# Conduction-band offset from the dipole moment of a capacitance profile

**Question.** A Schottky contact sits on an n-type AlInAs layer, which lies on n-type InGaAs grown on InP. The capacitance of the contact is recorded while a reverse bias moves the depletion edge from the AlInAs into the InGaAs. Derive the conduction-band offset from the apparent electron profile, show that the smearing of this profile leaves its dipole moment unchanged, and evaluate the offset for a model record.

## 1. Premises and conventions

Depth $x$ is measured from the metal at $x=0$. Layer 1 (AlInAs) occupies $0<x<\xi$ and layer 2 (InGaAs) lies at $x>\xi$. The elementary charge is $q>0$, $\phi$ is the electrostatic potential, and $C$ and $Q$ are taken per unit area.

1. The problem is one-dimensional and both layers have the same permittivity $\varepsilon$.
2. The donors, of density $N_d(x)$, are fully ionised. A fixed sheet of $s$ positive elementary charges per area may sit at $\xi$; $s<0$ denotes negative charge. Holes are absent, and electrons are the mobile charge.
3. Each layer contains a plateau of uniform doping, wide enough to hold a neutral region. The electron densities there are $n_1$ and $n_2$, equal to the local donor densities. Boltzmann statistics hold in the plateaus and in depletion edges within them.
4. The electron quasi-Fermi level is flat in the semiconductor, the capacitance is quasi-static, and the Schottky barrier height is fixed.
5. The sweep starts at a state $a$ with the depletion edge in plateau 1 and a neutral region between this edge and the junction. It ends at a state $b$ with the edge in plateau 2. On the metal side of each edge the electron density is dropped.
6. The apparent depth defined in section 4 rises steadily with reverse bias.

The band edge is $E_c(x)=-q\phi(x)+c_i$ in layer $i$. Since $\phi$ is continuous at $\xi$, the offset is

$$\Delta E_c\equiv E_{c2}-E_{c1}=E_c(\xi^+)-E_c(\xi^-)=c_2-c_1 .$$

## 2. Potential difference and true dipole moment

Let $A$ and $B$ be points in the neutral parts of plateaus 1 and 2 in equilibrium, so that $\phi'(A)=\phi'(B)=0$. Poisson's equation is

$$\phi''=-\frac{q}{\varepsilon}\left[N_d-n+s\,\delta(x-\xi)\right].$$

Multiply by $(x-\xi)$ and integrate. The left side gives, by parts,

$$\int_A^B (x-\xi)\phi''\,dx=\Big[(x-\xi)\phi'\Big]_A^B-\int_A^B\phi'\,dx=-(\phi_B-\phi_A).$$

On the right, the sheet term vanishes because $(x-\xi)\delta(x-\xi)=0$. Hence

$$\Delta\phi\equiv\phi_B-\phi_A=\frac{q}{\varepsilon}\int_A^B (N_d-n)(x-\xi)\,dx. \tag{1}$$

## 3. From the potential difference to the offset

In the plateaus Boltzmann statistics give, with the effective densities of states $N_{c1}$ and $N_{c2}$,

$$E_c(A)-E_F=kT\ln\frac{N_{c1}}{n_1},\qquad E_c(B)-E_F=kT\ln\frac{N_{c2}}{n_2}.$$

The Fermi level is common to both layers, so subtraction yields

$$E_c(B)-E_c(A)=kT\ln\frac{N_{c2}n_1}{N_{c1}n_2}.$$

The definition of the band edge gives the same difference as $-q\Delta\phi+\Delta E_c$. Therefore

$$\Delta E_c=q\Delta\phi+kT\ln\frac{N_{c2}n_1}{N_{c1}n_2}. \tag{2}$$

It remains to obtain $\Delta\phi$ from the measured profile instead of the true density $n$.

## 4. What the capacitance measures

Let $L$ be a point in neutral layer 2 beyond the depletion edge, and let $\rho$ be the space-charge density. The semiconductor charge is $Q=\int_0^L\rho\,dx$. Since $\phi'(L)=0$, integration of $x\phi''$ by parts gives the potential drop

$$U\equiv\phi(L)-\phi(0)=\frac1\varepsilon\int_0^L x\rho\,dx. \tag{3}$$

With a fixed barrier height, a change $dV$ of the reverse bias equals $dU$. Define the apparent depth and density by

$$X=\frac{\varepsilon}{C},\qquad C=\frac{dQ}{dV},\qquad N_{app}=\frac{2}{q\varepsilon}\left[\frac{d(1/C^2)}{dV}\right]^{-1}.$$

Because $1/C^2=X^2/\varepsilon^2$, the last definition becomes

$$N_{app}=\frac{\varepsilon}{qX}\frac{dV}{dX}.$$

From $dV=dQ/C=X\,dQ/\varepsilon$ it also follows that $qN_{app}\,dX=dQ$. Integration over the sweep gives two identities:

$$\int_{X_a}^{X_b}N_{app}\,dX=\frac{Q_b-Q_a}{q}, \tag{4}$$

$$\int_{X_a}^{X_b}X\,N_{app}\,dX=\frac{\varepsilon}{q}(V_b-V_a). \tag{5}$$

Neither identity requires $N_{app}(x)=n(x)$.

## 5. The diffuse depletion edge

Consider an edge in a plateau of donor density $N$. Let $w=q(\phi_{\rm neutral}-\phi)/kT$, so that $n=Ne^{-w}$. Poisson's equation becomes

$$\lambda^2w''=1-e^{-w},\qquad \lambda^2=\frac{\varepsilon kT}{q^2N}.$$

Multiply by $w'$ and integrate from the neutral region, where $w=w'=0$:

$$\frac{\lambda^2w'^2}{2}=w+e^{-w}-1. \tag{6}$$

Choose $x_0$ in the same plateau on the depleted side, where $e^{-w}$ is dropped. Define the edge position $W$ by charge balance,

$$W-x_0=\int_{x_0}(1-e^{-w})\,dx=-\lambda^2w'(x_0),$$

where the integral runs into the neutral region. Equation (6) then gives

$$w(x_0)=\frac{(W-x_0)^2}{2\lambda^2}+1.$$

Integration of $(x-x_0)w''$ by parts gives $\int_{x_0}(x-x_0)(1-e^{-w})\,dx=\lambda^2w(x_0)$. Consequently

$$N\int_{x_0}(x-x_0)(1-e^{-w})\,dx=\frac{N(W-x_0)^2}{2}+\frac{\varepsilon kT}{q^2}. \tag{7}$$

The first term is the moment of an abrupt edge at $W$. The second is the contribution of the diffuse edge. It does not contain $N$, so it is the same in both plateaus.

## 6. Moment of the apparent profile

**State a.** The region from the metal to the neutral part of plateau 1 contributes the depleted donors and the edge term in (7). The undisturbed junction contributes $\Delta\phi$. Thus

$$U_a=\frac q\varepsilon\int_0^{W_a}xN_d\,dx+\frac{kT}{q}+\Delta\phi,\qquad Q_a=q\int_0^{W_a}N_d\,dx.$$

The junction adds no net charge to $Q_a$, by Gauss's law, because the field vanishes on both of its sides.

**State b.** The junction is now depleted, and its fixed sheet charge enters explicitly:

$$U_b=\frac q\varepsilon\left[\int_0^{W_b}xN_d\,dx+s\xi\right]+\frac{kT}{q},\qquad Q_b=q\left[\int_0^{W_b}N_d\,dx+s\right].$$

For a small displacement of the edge in either plateau, $dU=(qNW/\varepsilon)\,dW$ and $dQ=qN\,dW$. Hence $C=dQ/dU=\varepsilon/W$, which means $X_a=W_a$ and $X_b=W_b$. It also follows that $N_{app}=N$ in the plateaus.

Insert the charges into (4):

$$\int_{X_a}^{X_b}(N_d-N_{app})\,dx=-s. \tag{8}$$

Next subtract $U_a$ from $U_b$. The two terms $kT/q$ cancel, and

$$V_b-V_a=\frac q\varepsilon\left[\int_{X_a}^{X_b}xN_d\,dx+s\xi\right]-\Delta\phi.$$

Replace the left side by means of (5) and solve for $\Delta\phi$:

$$\Delta\phi=\frac q\varepsilon\left[\int_{X_a}^{X_b}x(N_d-N_{app})\,dx+s\xi\right].$$

Equation (8) turns $s\xi$ into $-\xi\int(N_d-N_{app})\,dx$, so that

$$\Delta\phi=\frac q\varepsilon\int_{X_a}^{X_b}(N_d-N_{app})(x-\xi)\,dx. \tag{9}$$

Comparison of (1) and (9) proves that the true and apparent profiles have the same dipole moment. Smearing changes the shape of the profile and leaves this moment unchanged.

## 7. Result

Substitution of (9) into (2) gives Kroemer's formula:

$$\boxed{E_{c2}-E_{c1}=\frac{q^2}{\varepsilon}\int_{X_a}^{X_b}(N_d-N_{app})(x-\xi)\,dx+kT\ln\frac{N_{c2}n_1}{N_{c1}n_2}}$$

Side 2 is the deeper layer.

If $s=0$, equation (8) makes the integral independent of the reference point $\xi$, provided that $N_d(x)$ is held fixed.

## 8. Numerical illustration

Take a model junction with the layer order AlInAs on InGaAs. The temperature is 300 K, and the donor density is 2 × 10¹⁶ cm⁻³ in both layers. The interface lies at $\xi=$ 600 nm, and $s=0$. The assumed common relative permittivity is 13. The assumed electron masses are 0.07 $m_e$ in layer 1 and 0.04 $m_e$ in layer 2. The neutral point $L$ lies in the InGaAs, so no parameter of the InP substrate enters.

The constructed apparent profile has a dip and a peak of equal area $S$:

$$N_{app}=N_d-\frac{S}{\sqrt{2\pi}\,\sigma_1}e^{-(x-x_1)^2/2\sigma_1^2}+\frac{S}{\sqrt{2\pi}\,\sigma_2}e^{-(x-x_2)^2/2\sigma_2^2}.$$

Its parameters are:

| Quantity | Value |
|---|---:|
| $S$ | 2.8 × 10¹¹ cm⁻² |
| $x_1$ | 490 nm |
| $\sigma_1$ | 70 nm |
| $x_2$ | 620 nm |
| $\sigma_2$ | 25 nm |
| $X_a$ | 200 nm |
| $X_b$ | 900 nm |

The profile takes these values:

| Depth (nm) | $N_{app}$ (cm⁻³) |
|---:|---:|
| 200 | 2.00 × 10¹⁶ |
| 490 | 4.04 × 10¹⁵ |
| 600 | 4.78 × 10¹⁶ |
| 620 | 6.18 × 10¹⁶ |
| 900 | 2.00 × 10¹⁶ |

**Moment.** Numerical integration between $X_a$ and $X_b$ gives

$M=\int(N_d-N_{app})(x-\xi)\,dx=$ −3.64 × 10⁶ cm⁻¹.

Over the whole line, each Gaussian can be replaced by its area at its centre. This gives $M=S(x_1-\xi)-S(x_2-\xi)=-S(x_2-x_1)=$ −3.64 × 10⁶ cm⁻¹, in agreement with the sweep integral.

Where does the apparent profile depart from the doping to produce this negative moment? The plot shows $N_{app}$ around the interface for the tabulated parameters, with $N_d=$ 2 × 10¹⁶ cm⁻³ and $s=0$. The broad dip is centred in the AlInAs at 490 nm, while the narrow peak of equal area is centred just inside the InGaAs at 620 nm.

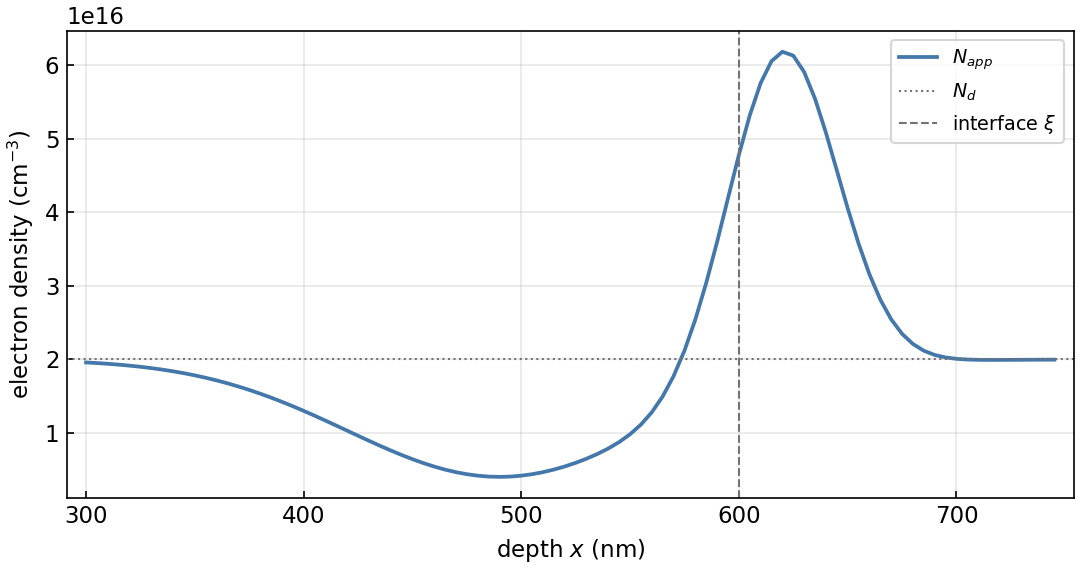

**Electrostatic term.** Equation (9) gives $\Delta\phi=qM/\varepsilon=$ −0.507 V, so the first term of the offset is −0.507 eV.

**Statistical term.** For parabolic bands,

$$N_{ci}=2\left(\frac{2\pi m_i kT}{h^2}\right)^{3/2}.$$

Hence $N_{c1}=$ 4.65 × 10¹⁷ cm⁻³ and $N_{c2}=$ 2.01 × 10¹⁷ cm⁻³. Since $n_1=n_2=N_d$, the logarithmic term is $\tfrac32kT\ln(m_2/m_1)=$ −21.7 meV.

**Voltage check.** Equation (5) gives a sweep of $V_b-V_a=$ 11.2 V. For uniform $N_d$ and $s=0$, the subtraction in section 6 becomes

$$\Delta\phi=\frac{qN_d}{2\varepsilon}(X_b^2-X_a^2)-(V_b-V_a).$$

This yields −0.507 V, in agreement with the moment.

**Offset.** The sum of the two terms is

$E_{c2}-E_{c1}=$ **−0.528 eV**.

In this model the conduction-band edge of layer 2 lies 0.528 eV below that of layer 1 at the interface.